# Throughput bound for a serial multi-platen polisher

A polisher that carries every wafer through $P$ platens in turn, with polish times $t_1,\dots,t_P$ and a common indexing time $x$, has the steady throughput

$$\Theta=\frac{1}{t_{\max}+x}\le\frac{1}{T/P+x},\qquad t_{\max}=\max_i t_i,\qquad T=\sum_{i=1}^{P}t_i .$$

Equality holds if and only if all the polish times are equal. This page derives both statements from four premises, works out what they imply for moving polish work between platens, and applies them to a model trench-isolation tool.

## Premises and conventions

**Premise 1 (route).** The tool has $P$ platens, numbered $1$ to $P$. Each platen holds at most one wafer at a time. Every wafer visits each platen once, in numerical order.

**Premise 2 (polish times).** A wafer needs an uninterrupted time $t_i>0$ on platen $i$, and this time is the same for every wafer. Any pressure ramp, overpolish or rinse that keeps the wafer at the platen is counted in $t_i$.

**Premise 3 (indexing).** One carousel moves all wafers together, in an operation called an index that lasts a time $x>0$. An index takes the wafer on platen $P$ out of the tool, moves the wafer on each other platen $i$ to platen $i+1$, and can place a fresh wafer on platen 1. Indexes do not overlap one another, and no polishing takes place during an index. An index cannot start until every wafer on a platen has finished its polish there.

**Premise 4 (no other waits).** A fresh wafer is ready at each index until the lot is used up, and a finished wafer is accepted at once. Loading, unloading, cleaning and pad conditioning delay neither an index nor a polish.

A *lot* is a set of $N$ wafers that starts on an empty tool. The *lot time* runs from the start of the index that brings in the first wafer to the end of the index that takes out the last one. The *steady throughput* is the limit of $N$ divided by the lot time as $N\to\infty$. We call the steps *balanced* when $t_1=t_2=\dots=t_P$.

The premises allow an operator to pause the tool or to leave a carousel position empty. We call *prompt* the schedule that does neither: each polish starts when its index ends, each index starts as soon as Premise 3 permits, and each index feeds a fresh wafer while any remain. The lot time of the prompt schedule is written $M_N$, and its steady throughput is written $\Theta$.

## Step 1: a limit on every schedule

Let $s$ be a platen with the longest polish time, so that $t_s=t_{\max}$. Take any schedule that obeys the premises, and follow what happens at this platen.

By Premises 1 and 2, each of the $N$ wafers is polished on platen $s$ for a time $t_{\max}$. These $N$ intervals do not overlap, because the platen holds one wafer at a time.

Each wafer also has to be brought to platen $s$ by an index. One index brings at most one wafer to that platen, so $N$ different indexes are needed. By Premise 3 they overlap neither one another nor any polish.

The lot time therefore contains $N$ intervals of length $t_{\max}$ and $N$ intervals of length $x$, all disjoint. Adding their lengths gives

$$\text{lot time}\ \ge\ N\,(t_{\max}+x). \tag{1}$$

Dividing $N$ by each side shows that no schedule delivers wafers at a mean rate above $1/(t_{\max}+x)$. The next two steps show that the prompt schedule attains this rate in the limit of a long lot.

## Step 2: the lot time of the prompt schedule

Divide the run into *rounds*. A round consists of one index and the polishing that follows it, up to the start of the next index.

Wafer $j$ is placed on platen 1 in round $j$ and advances one platen per round. It is therefore on platen $i$ in round $k=j+i-1$. The last wafer, $j=N$, is on the last platen in round $N+P-1$, and one further index takes it out. The run thus consists of $N+P-1$ rounds and a closing index, which makes $N+P$ indexes in all.

Platen $i$ is occupied in round $k$ when the wafer number $j=k-i+1$ lies between $1$ and $N$. Solving this condition for $i$, and keeping $i$ between $1$ and $P$, gives the occupied platens:

$$\max(1,\;k-N+1)\ \le\ i\ \le\ \min(P,\;k). \tag{2}$$

All polishes of a round start together, and the next index starts when the last of them ends. The polishing part of a round therefore lasts as long as the largest $t_i$ among the platens in (2).

Take $N\ge P$. For $m=1,\dots,P-1$, cut the row of platens after platen $m$ and define the longest time on each side of the cut:

$$f_m=\max(t_1,\dots,t_m),\qquad d_m=\max(t_{m+1},\dots,t_P).$$

According to (2), the rounds fall into three groups.

- **Filling.** In round $k=m$, with $m=1,\dots,P-1$, platens $1$ to $m$ are occupied. The polishing lasts $f_m$.
- **Full tool.** In rounds $k=P,\dots,N$, every platen is occupied. There are $N-P+1$ such rounds, and in each the polishing lasts $t_{\max}$.
- **Draining.** In round $k=N+m$, with $m=1,\dots,P-1$, platens $m+1$ to $P$ are occupied. The polishing lasts $d_m$.

Adding the indexes and the three groups gives

$$M_N=(N+P)\,x+(N-P+1)\,t_{\max}+\sum_{m=1}^{P-1}(f_m+d_m). \tag{3}$$

The slowest platen lies on one side of each cut, so the larger of $f_m$ and $d_m$ equals $t_{\max}$. The sum of two numbers is the larger plus the smaller, and hence

$$f_m+d_m=t_{\max}+\min(f_m,d_m).$$

Substituting this into (3) adds $P-1$ terms $t_{\max}$ to the $N-P+1$ already present, for a total of $N$. Collecting the terms proportional to $N$ leaves

$$M_N=N\tau+C, \tag{4}$$

where

$$\tau=t_{\max}+x,\qquad C=Px+\sum_{m=1}^{P-1}\min(f_m,d_m). \tag{5}$$

The *cycle time* $\tau$ is the length of a round with the tool full. The constant $C$ is the extra time spent on filling and draining, and it does not depend on $N$. For $P=1$ the sum is empty and $C=x$.

## Step 3: the steady throughput

By (4), the mean rate over a lot is

$$\frac{N}{M_N}=\frac{1}{\tau+C/N}. \tag{6}$$

Since $C$ is positive and fixed, this rate rises with $N$ and stays below $1/\tau$. The term $C/N$ tends to zero as $N\to\infty$, which gives the first result:

$$\boxed{\ \Theta=\frac{1}{t_{\max}+x}\ } \tag{7}$$

By (1), no other schedule has a higher steady throughput. The order of the polish times along the route can affect $C$, but it does not affect $\Theta$, because their maximum is the same in any order.

## Step 4: the bound and its equality condition

In a round with the tool full, platen $i$ polishes for $t_i$ and then waits $t_{\max}-t_i$ for the index. The idle time per round, summed over the platens, is

$$I=\sum_{i=1}^{P}(t_{\max}-t_i)=P\,t_{\max}-T. \tag{8}$$

Each term of the sum is non-negative by the definition of the maximum, so $I\ge0$. Solving (8) for $t_{\max}$ gives $t_{\max}=T/P+I/P$, and (7) becomes

$$\Theta=\frac{1}{T/P+x+I/P}. \tag{9}$$

Dropping the non-negative term $I/P$ cannot increase the denominator, which remains positive. This gives the second result:

$$\boxed{\ \Theta\le\Theta_{\mathrm b}=\frac{1}{T/P+x}\ } \tag{10}$$

By (9), equality in (10) is equivalent to $I=0$. A sum of non-negative terms vanishes if and only if every term vanishes. Thus $I=0$ requires $t_i=t_{\max}$ for every $i$, which means that the steps are balanced. Conversely, balanced steps have $t_i=T/P$ and $I=0$. The bound is therefore reached if and only if the steps are balanced.

## Consequences

### Balance efficiency

Multiplying $\tau=t_{\max}+x$ by $P$ and using (8) gives

$$P\tau=T+Px+I.$$

The platen time available in one round is thus divided among polishing, indexing and waiting. Define the *balance efficiency* $\eta$ as the ratio of the throughput to its bound. From (7) and (10),

$$\eta=\frac{\Theta}{\Theta_{\mathrm b}}=\frac{T+Px}{P\tau}=1-\frac{I}{P\tau}. \tag{11}$$

The fractional shortfall from the bound equals the fraction of platen time spent waiting for the slowest step.

### Which time savings raise the throughput

Shortening a step with $t_i<t_{\max}$ leaves $t_{\max}$ unchanged, so by (7) it leaves $\Theta$ unchanged. The time saved on that platen is added to $I$.

Suppose instead that one step is strictly the longest, and let $t'$ be the longest of the others. Shortening the longest step by $\Delta$ changes the maximum to the larger of $t_{\max}-\Delta$ and $t'$. The cycle time then falls by $\min(\Delta,\;t_{\max}-t')$, so the gain stops once another platen becomes the slowest. A reduction of $x$ lowers the cycle time by its full amount, whether or not the steps are balanced.

### Adding platens

Hold $T$ and $x$ fixed and write the bound as $\Theta_{\mathrm b}(P)=P/(T+Px)$. Putting two successive values over a common denominator gives

$$\Theta_{\mathrm b}(P+1)-\Theta_{\mathrm b}(P)=\frac{T}{(T+Px)\,\bigl(T+(P+1)x\bigr)}. \tag{12}$$

This difference is positive and decreases with $P$. Each added platen raises the bound by less than the one before, and the bound tends to $1/x$ as $P\to\infty$.

## Redistributing the polish work

The bound (10) compares recipes with the same total $T$. To find what a change of recipe achieves, we need a further premise about how the polish times respond to it. We treat two cases.

### Moving removal between two platens

Take $P=2$ with $t_1>t_2$. Assume that platen 1 removes a film at a constant rate $r_1>0$ and that platen 2 removes the same film at a constant rate $r_2>0$. Let platen 1 stop early and leave an extra thickness $\delta$, with $0\le\delta<r_1t_1$. Assume that platen 2 removes this thickness in addition to its original work, whose duration is unchanged. The new polish times are

$$t_1(\delta)=t_1-\frac{\delta}{r_1},\qquad t_2(\delta)=t_2+\frac{\delta}{r_2}. \tag{13}$$

Here $t_1$ and $t_2$ without an argument, and their sum $T$, refer to the original recipe. The new total is

$$T(\delta)=T+\delta\left(\frac{1}{r_2}-\frac{1}{r_1}\right), \tag{14}$$

so a transfer with $\delta>0$ conserves the total if and only if the two rates are equal.

The first time in (13) falls with $\delta$ and the second rises. Before they cross, the maximum is $t_1(\delta)$ and is falling. After they cross, it is $t_2(\delta)$ and is rising. The maximum is therefore smallest at the crossing, where $t_1-t_2=\delta\,(1/r_1+1/r_2)$. Solving for $\delta$ gives

$$\delta^*=\frac{r_1r_2}{r_1+r_2}\,(t_1-t_2). \tag{15}$$

This transfer is allowed, because $\delta^*/r_1<t_1-t_2<t_1$. Inserting it into either time in (13) gives the common polish time

$$t^*=\frac{r_1t_1+r_2t_2}{r_1+r_2}. \tag{16}$$

The balanced time is the mean of the original times weighted by the removal rates. Subtracting their plain mean gives

$$t^*-\frac{T}{2}=\frac{(r_1-r_2)(t_1-t_2)}{2\,(r_1+r_2)}. \tag{17}$$

The rebalanced tool has throughput $1/(t^*+x)$, which is the bound (10) evaluated with the new total $2t^*$. If $r_2<r_1$, the right side of (17) is positive, and this throughput lies below the bound evaluated with the original total. If $r_2=r_1$, the two coincide. If $r_2>r_1$, the total has fallen by (14), and the new throughput lies above the original bound.

### Splitting a step over several platens

Now assume that each platen is dedicated to one process step. Step $g$ has a duration $D_g$ and may be divided freely among $n_g\ge1$ consecutive platens, with parts that add up to $D_g$. Then $P=\sum_g n_g$ and $T=\sum_g D_g$.

The argument of Step 4, applied to the platens of step $g$, shows that its longest part is at least $D_g/n_g$, with equality for an even division. The shortest cycle time for a given allocation of platens is therefore

$$\tau=\max_g\frac{D_g}{n_g}+x. \tag{18}$$

This reaches the bound (10) if and only if $D_g/n_g$ is the same for every step. The whole numbers $n_g$ must then be proportional to the durations $D_g$.

## Numerical illustration: a trench-isolation tool

Consider a model trench-isolation polisher with a bulk step of 80 s on platen 1 and a selective step of 50 s on platen 2. We take an assumed indexing time of 10 s. For the bulk film we take assumed removal rates of 5 nm/s on the bulk platen and 2.5 nm/s on the selective platen. The results below belong to this model, and the lot size is 25 wafers.

**As given.** The bulk step is the slower one, so the cycle time is 90 s and (7) gives 40.0 wafers per hour. The total polish time is 130 s, for which the bound (10) is 48.0 wafers per hour. The selective platen waits 30 s in each full round, and (11) gives a balance efficiency of 0.833. For two platens, (5) reduces to $C=2x+\min(t_1,t_2)$, which is 70 s. The lot time from (4) is then 2320 s.

**Rebalanced.** By (15), the steps balance when the bulk platen leaves an extra 50 nm for the selective platen. By (16), both steps then last 70 s. The transferred film is removed at the lower rate, so the total polish time grows to 140 s. The throughput is 45.0 wafers per hour, which equals the bound for the new total and lies below the bound for the original total, as (17) requires.

Moving removal between the two platens according to (13) gives the throughput and bound plotted against $\delta$, with $r_1$ = 5 nm/s, $r_2$ = 2.5 nm/s and $x$ = 10 s held fixed. The throughput rises while the bulk step is the slower one, touches the bound for the total $T(\delta)$ at $\delta^*$ = 50 nm, and falls once the selective step is the slower one. The bound itself falls as the total grows, so the peak of 45.0 wafers per hour stays below the original bound of 48.0 wafers per hour.

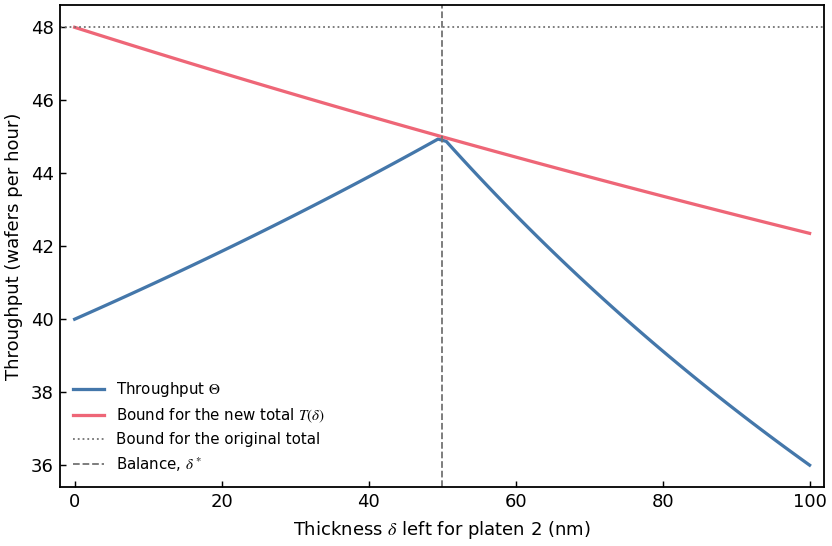

**Three platens.** Return to the original step durations and add a third platen, keeping the same indexing time. If the selective step is split, (18) leaves the cycle time at 90 s. If the bulk step is split into two parts of 40 s, the selective step becomes the slowest and the cycle time falls to 60 s. The table uses this second allocation.

| Quantity | As given | Rebalanced | Three platens |
|---|---|---|---|
| Polish times (s) | 80, 50 | 70, 70 | 40, 40, 50 |
| Total $T$ (s) | 130 | 140 | 130 |
| Cycle time $\tau$ (s) | 90 | 80 | 60 |
| Idle time $I$ per round (s) | 30 | 0 | 20 |
| Throughput $\Theta$ (wafers per hour) | 40.0 | 45.0 | 60.0 |
| Bound $\Theta_{\mathrm b}$ (wafers per hour) | 48.0 | 45.0 | 67.5 |
| Balance efficiency $\eta$ | 0.833 | 1.000 | 0.889 |
| Lot time $M_N$ (s) | 2320 | 2090 | 1610 |
| Lot rate $N/M_N$ (wafers per hour) | 38.8 | 43.1 | 55.9 |

With two platens and the original total, the bound allows a throughput gain of at most 20.0 %. Rebalancing at the assumed removal rates yields 12.5 %. Splitting the bulk step over two platens yields 50.0 %, and the three-platen tool remains below its own bound because its two bulk platens each wait 10 s per round for the selective step.